# Forward flux sampling: variance of the crossing probability and placement of interfaces

**Conventions.** An order parameter $\lambda$ separates the initial basin A from the final state B. Interfaces $\lambda_0<\lambda_1<\dots<\lambda_n$ lie between them, and reaching $\lambda_n$ counts as reaching B. Stage $i$ (with $i=0,\dots,n-1$) fires $M_i$ trials from $\lambda_i$. A trial succeeds if it reaches $\lambda_{i+1}$ before it falls back to A. Its success probability is $p_i$, with $0<p_i<1$. The rate is

$$k=\Phi_0P_B,\qquad P_B=\prod_{i=0}^{n-1}p_i ,$$

where $\Phi_0$ is the flux of trajectories from A through $\lambda_0$. The variance and the budget below refer to $P_B$; the sampling of $\Phi_0$ is a separate calculation.

**Premises on the trials.** Trials are independent. All starting points on one interface share the same $p_i$. The numbers $M_i$ are fixed in advance.

**Notation.** $\ln$ is the natural logarithm, $L=-\ln P_B$, and

$$a_i=\frac{1-p_i}{p_i}.$$

The relative variance of an estimator is its variance divided by the square of its mean.

## Problem 1. One stage

Stage $i$ yields $K_i$ successes in $M_i$ trials. Find the mean and the relative variance of $\hat p_i=K_i/M_i$.

**Solution.** Each trial is a variable $\xi$ that equals 1 with probability $p_i$ and 0 otherwise. Since $\xi^2=\xi$,

$$\langle\xi\rangle=p_i,\qquad \mathrm{Var}\,\xi=p_i-p_i^2=p_i(1-p_i).$$

Variances of independent variables add, so $\mathrm{Var}\,K_i=M_ip_i(1-p_i)$. Division by $M_i^2$ gives $\mathrm{Var}\,\hat p_i=p_i(1-p_i)/M_i$. Hence $\langle\hat p_i\rangle=p_i$ and

$$\frac{\mathrm{Var}\,\hat p_i}{p_i^2}=\frac{1-p_i}{p_iM_i}=\frac{a_i}{M_i}.$$

At fixed $M_i$ this grows without bound as $p_i\to0$: a stage that is hard to cross needs many trials.

## Problem 2. The product

The estimator of the crossing probability is $\hat P_B=\prod_i\hat p_i$. Find its mean and its relative variance $V$. Bound the error made by keeping first order in $1/M_i$.

**Solution.** A stage without a success ends the run with $\hat P_B=0$. Fictitious trials in the later stages would leave this zero unchanged. The stages can therefore be treated as if all were carried out. Because $p_i$ is the same for every starting point, the outcomes of different stages are independent.

Means of independent factors multiply:

$$\langle\hat P_B\rangle=\prod_ip_i=P_B .$$

The estimator is unbiased. The second moments multiply too, and Problem 1 gives $\langle\hat p_i^2\rangle=p_i^2(1+a_i/M_i)$. So

$$V=\prod_{i=0}^{n-1}\left(1+\frac{a_i}{M_i}\right)-1 .$$

Let

$$s=\sum_{i=0}^{n-1}\frac{a_i}{M_i}=\sum_{i=0}^{n-1}\frac{1-p_i}{p_iM_i}.$$

Expanding the product produces $s$ plus products of positive terms, hence $V\ge s$. From $1+u\le e^u$ follows $V\le e^s-1$. Together

$$s\le V\le e^s-1=s+\frac{s^2}{2}+\dots$$

The sum $s$ is the relative variance to first order, and it is a lower bound on $V$ at any $M_i$. The next problems minimise $s$.

## Problem 3. Sharing a budget among the stages

A trial of stage $i$ costs $C_i$. The interfaces are fixed, and so is the budget $B=\sum_iM_iC_i$. Treat the $M_i$ as positive real numbers. Which $M_i$ minimise $s$, and what is the minimum?

**Solution.** Apply the Cauchy–Schwarz inequality to the vectors with components $\sqrt{a_i/M_i}$ and $\sqrt{M_iC_i}$:

$$sB=\left(\sum_i\frac{a_i}{M_i}\right)\left(\sum_iM_iC_i\right)\ge\left(\sum_i\sqrt{a_iC_i}\right)^2 .$$

Equality holds when the vectors are parallel, that is, when $a_i/M_i\propto M_iC_i$. This gives

$$M_i\propto\sqrt{\frac{a_i}{C_i}}=\sqrt{\frac{1-p_i}{p_iC_i}} .$$

The budget fixes the prefactor:

$$M_i=\frac{B}{\sum_j\sqrt{a_jC_j}}\sqrt{\frac{a_i}{C_i}},\qquad s_{\min}=\frac1B\left(\sum_i\sqrt{a_iC_i}\right)^2 .$$

Read the other way, a target $s=\varepsilon^2$ needs the budget

$$B=\frac{1}{\varepsilon^2}\left(\sum_i\sqrt{a_iC_i}\right)^2 .$$

The share of the budget spent on stage $i$ is $M_iC_i/B\propto\sqrt{a_iC_i}$. A stage with four times the cost per trial receives half the trials and twice the money, at equal $p_i$.

## Problem 4. The best common success probability

Every trial now costs the same, $C_i=C$. The interfaces are placed so that all stages share one $p$. $P_B$ is fixed by the system, so $p^n=P_B$. Treat $n$ as a real number. Which $p$ minimises the budget at given $\varepsilon$?

**Solution.** The number of stages is $n=L/(-\ln p)$. With equal $a_i$ and $C_i$ the sum in Problem 3 is $n\sqrt{aC}$, so

$$B=\frac{C}{\varepsilon^2}\,n^2\,\frac{1-p}{p}=\frac{C}{\varepsilon^2}\,L^2g(p),\qquad g(p)=\frac{1-p}{p(\ln p)^2}.$$

The system enters through $L$ alone, and the choice of $p$ through $g$ alone. Differentiate $\ln g$:

$$\frac{d\ln g}{dp}=-\frac{1}{p(1-p)}-\frac{2}{p\ln p}=-\frac{\ln p+2(1-p)}{p(1-p)\ln p}.$$

For $0<p<1$ the factor $-1/[p(1-p)\ln p]$ is positive. The slope of $g$ thus has the sign of

$$h(p)=\ln p+2(1-p).$$

Its derivative is $h'=1/p-2$. So $h$ rises from $-\infty$ on $(0,\tfrac12)$ and falls on $(\tfrac12,1)$ to $h(1)=0$. It is positive on $[\tfrac12,1)$ and has one zero $p^*$ on $(0,\tfrac12)$. Below $p^*$ the function $g$ falls, above it $g$ rises. The minimum satisfies

$$\ln p^*=-2(1-p^*),\qquad p^*<\tfrac12 .$$

The other root, $p=1$, is no minimum, since $g\to\infty$ there.

Exponentiation gives $-2p^*e^{-2p^*}=-2e^{-2}$. With the principal branch $W_0$ of the Lambert function,

$$p^*=-\tfrac12W_0(-2e^{-2}).$$

Numerically $p^*=$ 0.2032. Inserting the condition into $g$ yields

$$g^*=g(p^*)=\frac{1}{4p^*(1-p^*)},$$

which equals 1.544. The spacing in units of $-\ln p$ is $x^*=-\ln p^*=$ 1.594, and the best number of stages is $n^*=L/x^*$.

The common success probability $p$ is varied in the plot of $g(p)$, the budget in units of $CL^2/\varepsilon^2$, with $C$, $L$ and $\varepsilon$ held fixed. The curve has a single broad valley at $p^*$ and climbs towards both ends. At $p=1/2$ the budget is 1.35 times the minimum.

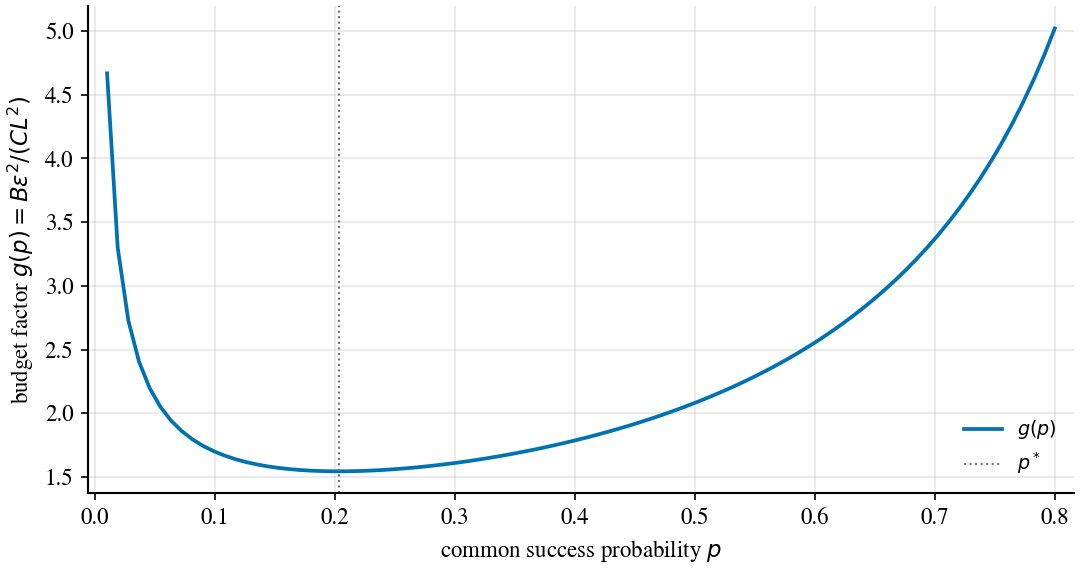

## Problem 5. Unequal probabilities and whole numbers of stages

(a) Keep the common cost $C$, but let the $p_i$ differ and let $n$ be any whole number. Show that no layout needs less than $B=CL^2g^*/\varepsilon^2$ to reach $V=\varepsilon^2$.

(b) Among layouts with a common $p$, how is the best whole number $n$ found?

**Solution.** (a) Put $x_i=-\ln p_i>0$, so that $\sum_ix_i=L$. Then $a_i=e^{x_i}-1$. Define

$$f(x)=\sqrt{e^x-1},\qquad \frac{f(x)^2}{x^2}=g(e^{-x}).$$

By Problem 4 the ratio $f(x)/x$ has its minimum $\sqrt{g^*}$ at $x=x^*$. Hence $f(x)\ge\sqrt{g^*}\,x$ for every $x>0$, and

$$\sum_i\sqrt{a_i}=\sum_if(x_i)\ge\sqrt{g^*}\sum_ix_i=\sqrt{g^*}\,L .$$

Problem 3 gives $sB\ge C(\sum_i\sqrt{a_i})^2$, and Problem 2 gives $V\ge s$. Therefore

$$VB\ge CL^2g^* .$$

For the first-order variance $s$, equality requires every $x_i=x^*$ together with equal $M_i$. A common $p^*$ is thus the optimum over all layouts whenever $L/x^*$ is a whole number.

This argument does not use convexity of $f$. Indeed

$$f''(x)=\frac{e^x(e^x-2)}{4(e^x-1)^{3/2}}$$

is negative for $x<\ln2$. Closely spaced interfaces with $p>\tfrac12$ can therefore be improved by making them unequal.

(b) With $p=P_B^{1/n}$ the budget is

$$B_n=\frac{C}{\varepsilon^2}w_n,\qquad w_n=n^2\left(P_B^{-1/n}-1\right).$$

As $n$ grows, $p$ rises, and $g(p)$ first falls and then rises. So $w_n$ has a single valley, at $n^*=L/x^*$. The best whole number is one of the two neighbours of $n^*$ (or $n=1$ if $n^*<1$), and comparing their $w_n$ decides.

## Problem 6. From probabilities to positions

The order parameter performs overdamped diffusion with constant diffusion coefficient in a free energy $F(\lambda)$. Basin A is the absorbing point $\lambda=0$. Write $\beta=1/(k_BT)$.

(a) Find $p_i$ and the positions that give a common $p$.

(b) Evaluate the result for the barrier $F=\Delta F\,[1-(1-\lambda)^2]$, whose top lies at $\lambda=1$.

**Solution.** (a) Let $q(\lambda)$ be the probability of reaching $\lambda_{i+1}$ before 0 from a start at $\lambda$. It obeys the stationary backward equation

$$\frac{d^2q}{d\lambda^2}-\beta\frac{dF}{d\lambda}\frac{dq}{d\lambda}=0,\qquad q(0)=0,\quad q(\lambda_{i+1})=1 .$$

One integration gives $dq/d\lambda\propto e^{\beta F}$. With

$$S(\lambda)=\int_0^\lambda e^{\beta F(u)}\,du$$

the boundary conditions yield $q=S(\lambda)/S(\lambda_{i+1})$, hence

$$p_i=\frac{S(\lambda_i)}{S(\lambda_{i+1})},\qquad P_B=\frac{S(\lambda_0)}{S(\lambda_n)} .$$

The product telescopes, so $P_B$ does not depend on the interior interfaces. Every trial of stage $i$ starts at the same $\lambda_i$ and the motion has no memory. The premise of one $p_i$ per interface is fulfilled.

A common $p$ requires

$$S(\lambda_i)=p^{-i}S(\lambda_0).$$

The interfaces are equidistant in $\ln S$, not in $\lambda$.

(b) Set $b=\beta\Delta F$ and substitute $t=\sqrt b\,(1-u)$:

$$S(\lambda)=\frac{e^b}{2}\sqrt{\frac{\pi}{b}}\left[\mathrm{erfc}\big(\sqrt b\,(1-\lambda)\big)-\mathrm{erfc}\big(\sqrt b\big)\right].$$

The prefactor cancels in every ratio.

Take $1<\lambda_n\le2$. The barrier is symmetric about $\lambda=1$, so the integral from 1 to $\lambda_n$ is at most $S(1)$, and $S(\lambda_n)\le2S(1)$. For $p<\tfrac12$ the last interior interface has $S(\lambda_{n-1})=pS(\lambda_n)<S(1)$. It lies before the top of the barrier, and one stage covers the top and the descent.

## Problem 7. Crystal nucleation in an undercooled semiconductor melt

A model semiconductor melt is held at 1200 K. The order parameter is $\lambda=N/N_c$, where $N$ is the size of the largest crystalline cluster, treated as continuous, and $N_c$ is the critical size. The dynamics and the barrier are assumed to be those of Problem 6(b), with an assumed height $\Delta F=$ 2.2 eV and an assumed $N_c=$ 100 atoms. The first interface is at $\lambda_0=$ 0.2, and B begins at $\lambda_n=$ 1.5. Each trial is billed for a processor slot of one fixed length, and every trial is assumed to end within its slot. The target is a relative standard error $\varepsilon=$ 0.1.

Find $P_B$, the best number of stages, the interfaces and the number of trials.

**Solution.** *Crossing probability.* The reduced barrier is $b=\Delta F/(k_BT)=$ 21.27. Problem 6 gives

$$P_B=\frac{\mathrm{erfc}(\sqrt b(1-\lambda_0))-\mathrm{erfc}(\sqrt b)}{\mathrm{erfc}(\sqrt b(1-\lambda_n))-\mathrm{erfc}(\sqrt b)} ,$$

which is 9.02 × 10⁻⁸, so $L=$ 16.22.

*Number of stages.* The valley lies at $n^*=L/x^*=$ 10.18. The total number of trials for the target is $w_n/\varepsilon^2$:

| $n$ | common $p$ | total trials |
|---|---|---|
| 1 | 9.02 × 10⁻⁸ | 1.11 × 10⁹ |
| 5 | 0.0390 | 6.160 × 10⁴ |
| 9 | 0.165 | 4.102 × 10⁴ |
| 10 | 0.197 | 4.064 × 10⁴ |
| 11 | 0.229 | 4.077 × 10⁴ |
| 20 | 0.444 | 5.001 × 10⁴ |

The best whole number is $n=$ 10. Its budget exceeds the lower bound $L^2g^*/\varepsilon^2$ of Problem 5 by 0.019 percent. The row $n=1$ is direct sampling from $\lambda_0$ to B; it needs 2.73 × 10⁴ times as many trials.

*Trials.* Equal $p$ and equal cost mean equal $M_i$. From $s=na/M=\varepsilon^2$, rounded up, each stage gets $M=$ 4064 trials. The full formula of Problem 2 then gives a relative standard error

$$\sqrt V=\sqrt{\left(1+\frac aM\right)^n-1},$$

which is 0.1002.

*Interfaces.* Solving $S(\lambda_i)=p^{-i}S(\lambda_0)$ for $\lambda_i$ gives:

| $i$ | $\lambda_i$ | cluster size $N_i$ |
|---|---|---|
| 0 | 0.2 | 20.0 |
| 1 | 0.247 | 24.7 |
| 2 | 0.298 | 29.8 |
| 3 | 0.352 | 35.2 |
| 4 | 0.410 | 41.0 |
| 5 | 0.474 | 47.4 |
| 6 | 0.546 | 54.6 |
| 7 | 0.629 | 62.9 |
| 8 | 0.730 | 73.0 |
| 9 | 0.870 | 87.0 |
| 10 | 1.5 | 150.0 |

All interior interfaces lie below the critical size, as Problem 6 requires. The last stage runs from there over the top into B.

## Problem 8. The same melt with slots of unequal cost

Keep the interfaces of Problem 7. Larger clusters now receive longer slots, with an assumed cost $C_i=(i+1)C_0$. Find the $M_i$ that reach $s=\varepsilon^2$ at least cost, and the saving against equal $M_i$.

**Solution.** All $a_i$ equal $a=(1-p)/p$. Insert the budget of Problem 3 into its expression for $M_i$:

$$M_i=\frac{a}{\varepsilon^2}\,\frac{\sum_{j=0}^{n-1}\sqrt{j+1}}{\sqrt{i+1}} .$$

The first stage gets 9130 trials, stage 3 gets 4565, and the last stage gets 2887, each rounded to a whole number. The budget is

$$B=\frac{aC_0}{\varepsilon^2}\left(\sum_{j=0}^{n-1}\sqrt{j+1}\right)^2 .$$

Equal numbers $M=na/\varepsilon^2$ reach the same $s$ at the cost

$$B_{\mathrm{eq}}=\frac{aC_0}{\varepsilon^2}\,n\sum_{j=0}^{n-1}(j+1).$$

The saving $1-B/B_{\mathrm{eq}}$ is 8.21 percent. It depends on the ratios of the costs and on $n$; the common factor $a/\varepsilon^2$ cancels.

The interfaces were held fixed here. The condition $\ln p=-2(1-p)$ was derived for one common cost per trial. With unequal $C_i$ the quantity to minimise over the positions is $\sum_i\sqrt{a_iC_i}$ at fixed $\prod_ip_i$.